# Charge decay of an object in ionised air

**Conventions.** The object is a conductor with charge $Q>0$ and potential $V>0$ against ground. Every other conductor is grounded. $e$ is the positive elementary charge. The opposite-sign ions are singly charged and negative, with density $n$ and mobility $\mu>0$. In air that moves with velocity $\mathbf u$ their velocity is $\mathbf v=\mathbf u-\mu\mathbf E$. For a negative object, exchange the signs and insert $n$ and $\mu$ of the positive ions.

**Premises.**

- The air is incompressible, has permittivity $\varepsilon_0$ and is at rest at solid surfaces.
- Between ion source and object there is no diffusion, recombination or ion generation.
- The space charge of the ions is left out of the field. Problem 7 puts it back.
- An ion that reaches the object gives its charge to it. The object emits no ions, and its supports neither leak nor add capacitance.
- Charge spreads over the conductor without delay, so it has one potential at each instant.

## Problem 1: Ion density at the surface

A source releases negative ions at constant density $n$. Find their density where they reach the object.

**Solution.** Continuity reads

$$\frac{\partial n}{\partial t}+\mathbf v\cdot\nabla n+n\,\nabla\cdot\mathbf v=0 .$$

Incompressible air gives $\nabla\cdot\mathbf u=0$. A field without space charge gives $\nabla\cdot\mathbf E=0$. Hence $\nabla\cdot\mathbf v=0$, and along an ion path

$$\frac{dn}{dt}=0 .$$

Paths from the source deliver the density $n$ to the surface. This is the meaning of *undepleted*. Paths that start at an ion-free boundary deliver none.

Check with a stagnation flow $\mathbf u=(kx/2,\,ky/2,\,-kz)$ and a Coulomb field $\mu\mathbf E=q\,\mathbf r/r^3$:

$$\partial_xv_x+\partial_yv_y=k+\frac{q}{r^3}-\frac{3qz^2}{r^5},\qquad
\partial_zv_z=-k-\frac{q}{r^3}+\frac{3qz^2}{r^5}.$$

The sum is zero.

## Problem 2: Current density at the surface

Find the rate at which charge is neutralised per unit area, at a point that undepleted ions reach. State what the positive ions contribute.

**Solution.** Without space charge the potential obeys Laplace's equation. By the maximum principle it lies between $0$, the value on the grounded bodies, and $V$, the value on the object. It therefore cannot rise on leaving the object, and the outward normal field satisfies $E_n\ge 0$ on the whole surface.

The air is at rest there, so negative ions arrive with normal speed $\mu E_n$. They neutralise charge at the rate

$$j=e\,n\,\mu\,E_n .$$

Positive ions move away from the surface wherever $E_n>0$. Their paths would have to start on the object, which emits none. Their density at the surface is zero, and so is their current.

With the surface charge density $\sigma=\varepsilon_0E_n$,

$$j=\frac{e n\mu}{\varepsilon_0}\,\sigma .$$

The local current is proportional to the local charge. One polarity of ion enters the rate, not the sum of both.

## Problem 3: Object wholly in ionised air

Undepleted ions reach the whole surface. Find the decay law, first for a sphere of radius $R$ far from other bodies, then for any shape.

**Solution.** On the sphere $\sigma=Q/(4\pi R^2)$. The total current is

$$I=\int_0^{2\pi}\!\!\int_0^{\pi}\frac{e n\mu}{\varepsilon_0}\,\frac{Q}{4\pi R^2}\,R^2\sin\theta\,d\theta\,d\varphi=\frac{e n\mu}{\varepsilon_0}\,Q .$$

The radius cancels. For any other shape, integrate the result of Problem 2 over the surface. Since $\oint\sigma\,dA=Q$, the same current follows. Thus

$$\frac{dQ}{dt}=-\frac{Q}{\tau_0},\qquad \tau_0=\frac{\varepsilon_0}{e n\mu},\qquad Q(t)=Q(0)\,e^{-t/\tau_0}.$$

A larger object holds more charge at a given potential, but it collects proportionally more current.

## Problem 4: Object partly sheltered from ions

Ions reach the part $S_a$ of the surface at density $n$. They do not reach the rest, $S_s$. Find the time constant.

**Solution.** With all other conductors grounded, the charge on each part is proportional to $V$:

$$Q_a=\int_{S_a}\sigma\,dA=C_aV,\qquad Q_s=C_sV,\qquad Q=CV,\qquad C=C_a+C_s .$$

$C_a$ belongs to the field lines that leave through the ionised air. $C_s$ belongs to the sheltered ones. Current flows to $S_a$ alone:

$$\frac{dQ}{dt}=-\frac{e n\mu}{\varepsilon_0}\,C_aV=-\frac{e n\mu}{\varepsilon_0}\,\frac{C_a}{C}\,Q .$$

Therefore

$$\boxed{\;Q(t)=Q(0)\,e^{-t/\tau},\qquad \tau=\frac{C}{C_a}\,\frac{\varepsilon_0}{e n\mu}\;}$$

At fixed geometry $C$ is constant, so $V$ decays with the same $\tau$.

The ionised air acts as a resistance

$$R_a=\frac{V}{I}=\frac{\varepsilon_0}{e n\mu\,C_a},\qquad \tau=R_aC .$$

The sheltered capacitance stores charge that must also leave through $R_a$. It lengthens the decay and adds no current. For $C_s=0$ the result returns to $\tau_0$.

## Problem 5: Wafer between chuck and mesh

A conducting wafer of face area $A$ lies a distance $d$ above a grounded chuck. A grounded mesh, which is also the ion source, lies a distance $H$ above the wafer. Ions reach the upper face but not the gap. Take uniform fields on both faces and no edge field.

(a) Find $C/C_a$ and $\tau$.
(b) The wafer is raised, with $L=H+d$ fixed. Find how $\tau$ changes, and how $V$ changes at constant charge.

**Solution.** (a) The fields are $V/H$ above and $V/d$ below. Multiplying by $\varepsilon_0A$ gives the charges, hence

$$C_a=\frac{\varepsilon_0A}{H},\qquad C_s=\frac{\varepsilon_0A}{d},\qquad \frac{C}{C_a}=1+\frac{H}{d},\qquad \tau=\left(1+\frac Hd\right)\tau_0 .$$

The field energy confirms the sum:

$$\frac{\varepsilon_0A}{2}\left[\left(\frac VH\right)^2H+\left(\frac Vd\right)^2d\right]=\frac12\,(C_a+C_s)\,V^2 .$$

The area cancels from $\tau$.

(b) With $H=L-d$,

$$\tau=\frac{L}{d}\,\tau_0,\qquad C=\frac{\varepsilon_0A\,L}{d\,(L-d)},\qquad V=\frac{Q}{C}=\frac{Q\,d\,(L-d)}{\varepsilon_0A\,L}.$$

Raising the wafer shortens $\tau$. As long as $d<L/2$, it also raises the potential at constant charge.

## Problem 6: Ions already in the gap

At the start the gap holds negative ions at density $n$, and none enter later. Bound their share in a decay from $V_i$ to $V_f$.

**Solution.** If every one of these ions reaches the wafer, they neutralise the charge $e n A d$. The decay removes $C(V_i-V_f)$. Their share is at most

$$f=\frac{e n A d}{C\,(V_i-V_f)} .$$

For $f\ll1$ the gap can be treated as ion-free from the start.

## Problem 7: Space charge above the wafer

Take the geometry of Problem 5 with still air. The mesh releases negative ions at density $n$. The positive ions have been swept to the mesh. Find the steady current at potential $V$, relative to the current used in Problem 4.

**Solution.** Let $z$ run from the mesh ($z=0$) to the wafer ($z=H$). Let $E(z)>0$ be the field strength, directed from wafer to mesh, and $n(z)$ the local density. Gauss's law and a steady current density $J$ give

$$\frac{dE}{dz}=\frac{e\,n(z)}{\varepsilon_0},\qquad J=e\,n(z)\,\mu E(z)=e\,n\,\mu E_m,\qquad E_m=E(0).$$

Eliminate $n(z)$ and integrate:

$$E\,\frac{dE}{dz}=\frac{e nE_m}{\varepsilon_0}\quad\Rightarrow\quad E(z)=\sqrt{E_m^2+\frac{2e nE_m z}{\varepsilon_0}} .$$

Problem 4 used $J=e n\mu V/H$. The ratio of the currents is therefore $x=E_mH/V$. Define

$$s=\frac{e nH^2}{\varepsilon_0V}.$$

The condition $\int_0^HE\,dz=V$ becomes, with $y=z/H$,

$$\int_0^1\sqrt{x^2+2xsy}\;dy=\frac{(x^2+2xs)^{3/2}-x^3}{3xs}=1 .$$

To first order in $s$ the integral is $x+s/2$, so

$$x= 1-\frac s2+O(s^2).$$

Space charge strengthens the field at the wafer, but it thins out the arriving ions by more. The net current falls.

The integral increases with $x$ and with $s$. To keep it at 1, $x$ must fall as $s$ grows. During a decay $s\propto1/V$ grows, so the largest reduction occurs at the final potential.

The steady current applies if the ions cross quickly compared with $\tau$. Since $E\ge E_m$, the crossing time is at most

$$t_c=\frac{H}{\mu E_m}=\frac{H^2}{\mu V x}.$$

## Problem 8: Wafer held 1 mm above a grounded chuck

Apply the results to this model system, with still air and a gap that no ions enter.

| Quantity | Value | Status |
|---|---|---|
| gap $d$ | 1 mm | given |
| distance to mesh $H$ | 50 mm | given |
| wafer radius | 150 mm | given |
| initial potential $V_i$ | 1000 V | given |
| final potential $V_f$ | 100 V | given |
| ion density $n$ | 10⁵ cm$^{-3}$ | assumed |
| ion mobility $\mu$ | 1.5 cm$^2$/(V s) | assumed |

(a) Find $\tau$ and the time from $V_i$ to $V_f$.
(b) Test the ion-free gap and the neglect of space charge.
(c) The charged wafer, still at $V_i$, is first raised to a gap of 10 mm at constant charge. The mesh stays in place. Find the new time to $V_f$.

**Solution.** (a) The capacitances are

- $C_a=\varepsilon_0A/H=$ 1.25 × 10⁻¹¹ F,
- $C_s=\varepsilon_0A/d=$ 6.26 × 10⁻¹⁰ F,
- $C/C_a=1+H/d=$ 51.

An object wholly in this ionised air would decay with $\tau_0=$ 3.68 s. The held wafer decays with

$$\tau=\left(1+\frac Hd\right)\frac{\varepsilon_0}{e n\mu},$$

which is 188 s. The initial current is $e n\mu AV_i/H=$ 3.40 nA. Dividing the initial charge $CV_i$ by this current returns the same $\tau$.

The time to the final potential is $t=\tau\ln(V_i/V_f)=$ 433 s.

(b) *Gap.* The ions first present in the gap supply at most the fraction $f=$ 2.0 × 10⁻⁶ of the removed charge. The sheltered face is ion-free for this purpose.

*Space charge.* Solving the condition of Problem 7 gives:

| Potential | $s$ | current ratio $x$ |
|---|---|---|
| 1000 V | 0.00452 | 0.9977 |
| 100 V | 0.0452 | 0.9777 |

At a given potential between $V_i$ and $V_f$, the current is lower than in the simple law by at most 2.2 %. At $V_f$ the crossing time is at most 0.17 s, less than a hundredth of $\tau$, so the steady current applies.

(c) The distance from chuck to mesh is $L=$ 51 mm. By Problem 5(b) the potential rises to 8200 V, while the time constant falls to $L\tau_0/d=$ 18.8 s. The time to $V_f$ is now

$$t'=\frac{L}{d}\,\tau_0\,\ln\frac{V}{V_f},$$

with the raised values of $d$ and $V$. It equals 82.8 s, which is shorter than in (a) although the decay starts from a higher potential.

The time to $V_f$ falls throughout as the wafer is raised further, while the time constant falls towards $\tau_0$. Both are plotted against the gap $d$ after raising, for a wafer charged to 1000 V at a gap of 1 mm and then raised at constant charge. The final potential of 100 V, the distance $L=$ 51 mm, the ion density $n=$ 10⁵ cm$^{-3}$ and the mobility $\mu=$ 1.5 cm$^2$/(V s) are held fixed.

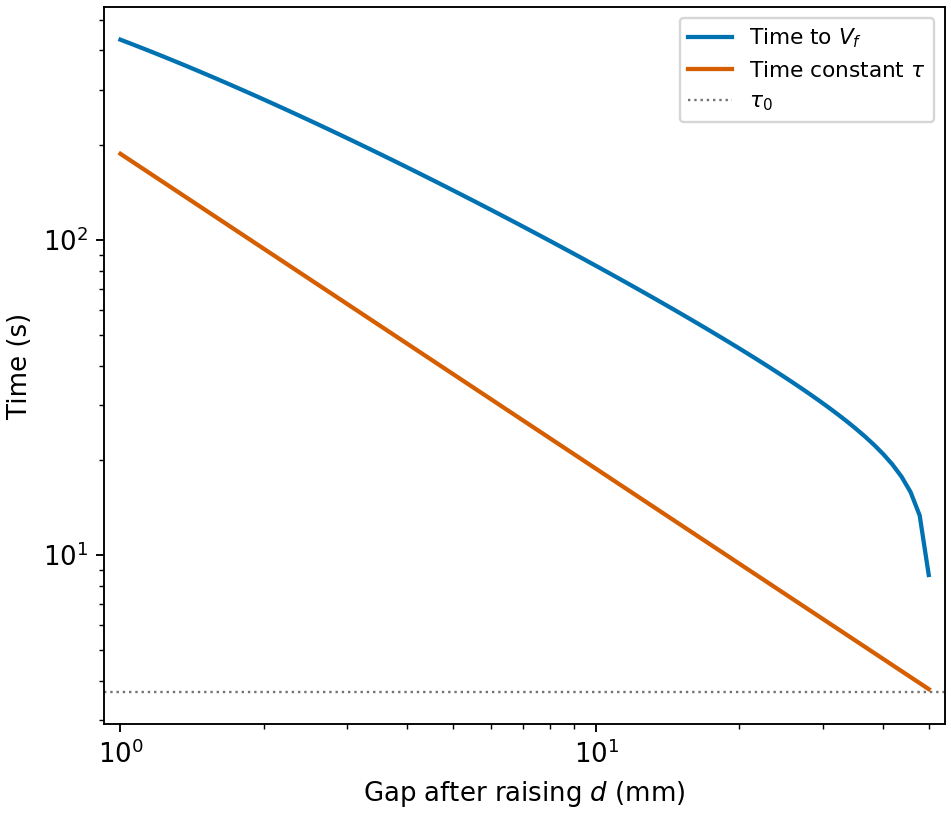

The bound on space charge carries over: $H$ is smaller and $V\ge V_f$, so $s$ stays below its largest value in (b). Gap ions at density $n$ supply at most the fraction 1.8 × 10⁻⁵ of the removed charge.

At the 1 mm gap, most of the charge sits on the face towards the chuck, where no ions arrive. It leaves through the upper face, and the factor $C/C_a$ measures this delay.